\section*{The Dalitz limit in a two-mode model}

\subsection*{Conventions}
A nonrelativistic particle of mass $m$ and wave number $k$ scatters from a screened Coulomb potential $V$, written as
\begin{equation}
U(r)=\frac{2mV}{\hbar^2}=U_0\,\frac{e^{-\mu r}}{r},\qquad \eta=\frac{U_0}{2k}.
\end{equation}
Attraction means $\eta<0$. The time factor is $e^{-iEt/\hbar}$, and $\psi\to e^{ikz}+f\,e^{ikr}/r$ at large $r$. The wave-vector transfer is $q=|\mathbf k'-\mathbf k|=2k\sin(\theta/2)>0$. For the amplitudes $f$ and $t$, a subscript $n$ marks the term of order $\eta^n$.

\subsection*{Two lines, two modes}
Confine the particle to two lines parallel to the $z$ axis, at distances $b_1<b_2$ from the centre. Premises: constant speed $\hbar k/m$, no reflection, no hopping between the lines. The amplitude on line $j$ then obeys
\begin{equation}
2ik\,\frac{dc_j}{dz}=U\!\left(\sqrt{b_j^2+z^2}\right)c_j .
\end{equation}
A full passage multiplies $c_j$ by $e^{i\chi_j}$. The substitution $z=b_j\sinh u$ gives
\begin{equation}
\chi_j=-\eta\int_{-\infty}^{\infty}e^{-\mu b_j\cosh u}\,du=-2\eta K_0(\mu b_j),
\end{equation}
with $K_0$ the modified Bessel function.

The incident mode is the uniform one, $|+\rangle=(|1\rangle+|2\rangle)/\sqrt2$. The deflected mode is $|-\rangle=(|1\rangle-|2\rangle)/\sqrt2$. A single line would leave no mode to scatter into, so two is the minimum. In the basis $|\pm\rangle$,
\begin{equation}
S=e^{-i\eta L}\begin{pmatrix}\cos\eta D&-i\sin\eta D\\-i\sin\eta D&\cos\eta D\end{pmatrix},
\end{equation}
where $L=K_0(\mu b_1)+K_0(\mu b_2)$ and $D=K_0(\mu b_1)-K_0(\mu b_2)$. Define the deflection amplitude by $\langle-|S|+\rangle=it$:
\begin{equation}\label{eq:t}
t=-e^{-i\eta L}\sin\eta D,\qquad |t|^2=\sin^2\eta D .
\end{equation}
Its Born series begins with
\begin{equation}\label{eq:born}
t_1=-\eta D,\qquad t_2=-i\eta L\,t_1,\qquad t_3=\eta^3\left(\frac{DL^2}{2}+\frac{D^3}{6}\right).
\end{equation}

\subsection*{Removing the screening}
Use $K_0(x)=-\ln(x/2)-\gamma+O(x^2\ln x)$, with $\gamma$ Euler's constant. As $\mu\to0$,
\begin{equation}
D\to\ln\frac{b_2}{b_1},\qquad L-\ln\frac{q_0^2}{\mu^2}\to0,\qquad q_0\equiv\frac{2e^{-\gamma}}{\sqrt{b_1b_2}} .
\end{equation}
The divergent part of $\chi_j$ is the same on both lines. It cancels in $D$ and adds in $L$. Consequences:
\begin{itemize}
\item $t_2$ is imaginary and diverges as $-i\eta\ln(q_0^2/\mu^2)\,t_1$.
\item By \eqref{eq:t}, the divergences of all orders sum to the phase factor $\exp[-i\eta\ln(q_0^2/\mu^2)]$.
\item $|t|^2$ has a finite limit and is even in $\eta$, so it has no $\eta^3$ term.
\end{itemize}
The truncated square $|t_1+t_2|^2=\eta^2D^2(1+\eta^2L^2)$ diverges because it omits part of order $\eta^4$. The complete term of that order is free of $L$:
\begin{equation}
|t_2|^2+2t_1t_3=-\tfrac13\eta^4D^4 .
\end{equation}

\subsection*{The general statement in three dimensions}
The first two Born terms are $f_1=-U_0/(q^2+\mu^2)$ and
\begin{equation}
f_2=\frac{U_0^2}{2\pi^2}\int\frac{d^3p}{[(\mathbf p-\mathbf k')^2+\mu^2]\,(p^2-k^2-i0)\,[(\mathbf p-\mathbf k)^2+\mu^2]} .
\end{equation}
A Feynman parameter $x$ merges the two square brackets into $[(\mathbf p-\mathbf P)^2+\Lambda^2]^2$, with $\mathbf P=x\mathbf k+(1-x)\mathbf k'$ and $\Lambda^2=\mu^2+x(1-x)q^2$. The two remaining factors are Fourier transforms of $e^{i\mathbf P\cdot\mathbf r-\Lambda r}/(8\pi\Lambda)$ and $e^{ikr}/(4\pi r)$. By Parseval's theorem the $\mathbf p$ integral equals $\pi^2/(\Lambda[P^2+(\Lambda-ik)^2])$. Since $P^2+\Lambda^2=k^2+\mu^2$,
\begin{equation}\label{eq:f2}
f_2=\frac{U_0^2}{2}\int_0^1\frac{dx}{\Lambda(\mu^2-2ik\Lambda)}
=\frac{U_0^2}{qA}\left[\arctan\frac{\mu q}{2A}+\frac i2\ln\frac{A+kq}{A-kq}\right],
\end{equation}
where $A=\sqrt{\mu^4+4k^2\mu^2+k^2q^2}$.

Let $\mu\to0$ at fixed $k$ and $q$. Then $A=kq+2k\mu^2/q+O(\mu^4)$, and \eqref{eq:f2} gives the Dalitz limit
\begin{equation}\label{eq:dalitz}
\frac{f_2}{f_1}=-i\eta\ln\frac{q^2}{\mu^2}-\eta\,\frac{\mu}{k}+O(\mu^2\ln\mu).
\end{equation}
Thus $\mathrm{Re}\,f_2\to0$, and the divergent part of $f_2$ is the first correction in the expansion of $f_1\exp[-i\eta\ln(q^2/\mu^2)]$. At fixed $\mu$ the cross section is
\begin{equation}
|f|^2=f_1^2\,(1+R)+O(\eta^4),\qquad R=\frac{2\,\mathrm{Re}\,f_2}{f_1}.
\end{equation}
By \eqref{eq:dalitz}, $R$ vanishes as $-2\eta\mu/k$. Taking the limit order by order, the $\eta^2$ term becomes Rutherford's $U_0^2/q^4$ and the $\eta^3$ term disappears.

\subsection*{Numbers: a weakly screened donor in Ge}
Take a singly ionized donor in a medium with the static dielectric constant of Ge, $\varepsilon=16.2$ (compiled value, Ioffe Institute). Then $U_0=-me^2/(2\pi\varepsilon\varepsilon_0\hbar^2)$. Assume an isotropic parabolic band with $m=0.2\,m_e$, a ratio $b_2/b_1=2$, and the screening lengths $1/\mu$ in the table. The results belong to this model.

For an electron with $E=50$ meV and $\theta=\pi/3$, we have $q=k=0.512\ \mathrm{nm}^{-1}$ and $\eta=-0.455$. Place the lines so that $q_0=q$: $b_1=1.55$ nm and $b_2=3.10$ nm. The counterpart of $L$ in three dimensions is $L_{\mathrm{3D}}=-\mathrm{Im}\,f_2/(\eta f_1)$, evaluated from \eqref{eq:f2}.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$1/\mu$ (nm) & $\ln(q^2/\mu^2)$ & $L$ & $L_{\mathrm{3D}}$ & $R$ & $|t|^2$ & $|t_1+t_2|^2$\\
\hline
10 & 3.268 & 3.341 & 3.219 & 0.1595 & 0.0865 & 0.30\\
100 & 7.873 & 7.874 & 7.870 & 0.0178 & 0.0962 & 1.38\\
1000 & 12.478 & 12.478 & 12.478 & 0.0018 & 0.0964 & 3.32\\
\hline
\end{tabular}
\end{center}

Both $L$ and $L_{\mathrm{3D}}$ approach the growing logarithm, while $R$ falls toward zero. The probability $|t|^2$ settles at $\sin^2[\eta\ln(b_2/b_1)]=0.0964$. The truncated square exceeds the unitarity bound $1$ in the last row.

Removing the screening separates the full probability $|t|^2$ from the truncated square $|t_1+t_2|^2$, as the figure shows by following both against $1/\mu$ at fixed $\eta=-0.455$, $b_1=1.55$ nm and $b_2=3.10$ nm. The two nearly agree at the shortest screening lengths, where $|\eta|L$ is small. For $1/\mu\gg b_2$, $|t|^2$ levels off at 0.0964 because $L$ enters $t$ only through a phase, while the truncated square keeps the term $\eta^4D^2L^2$ and grows through the unitarity bound.

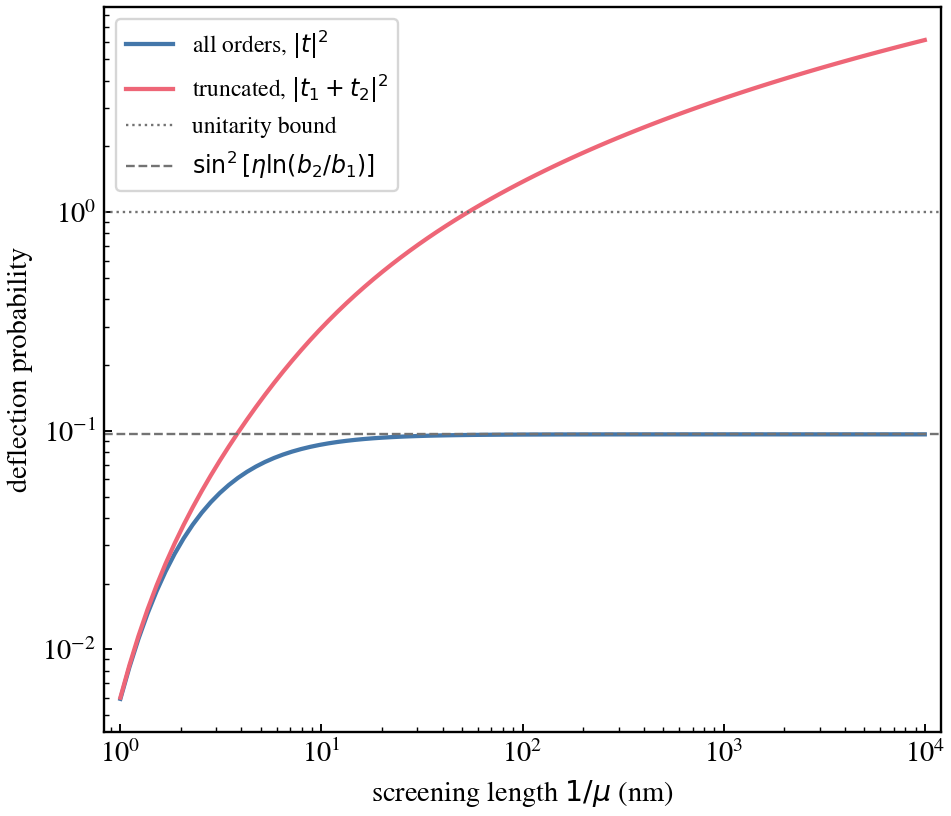

\subsection*{Comparison}
Equations \eqref{eq:born} and \eqref{eq:dalitz} carry the same coefficient $-i\eta$ of the logarithm, for any $b_1<b_2$. The scale inside it is $q_0$, set by the geometry, in the model, and $q$ in three dimensions. The real part of the second Born term vanishes at every $\mu$ in the model, and as $\mu\to0$ in three dimensions. The screening divergence is a pure phase: to all orders in the model by \eqref{eq:t}, and through second order in three dimensions by \eqref{eq:dalitz}.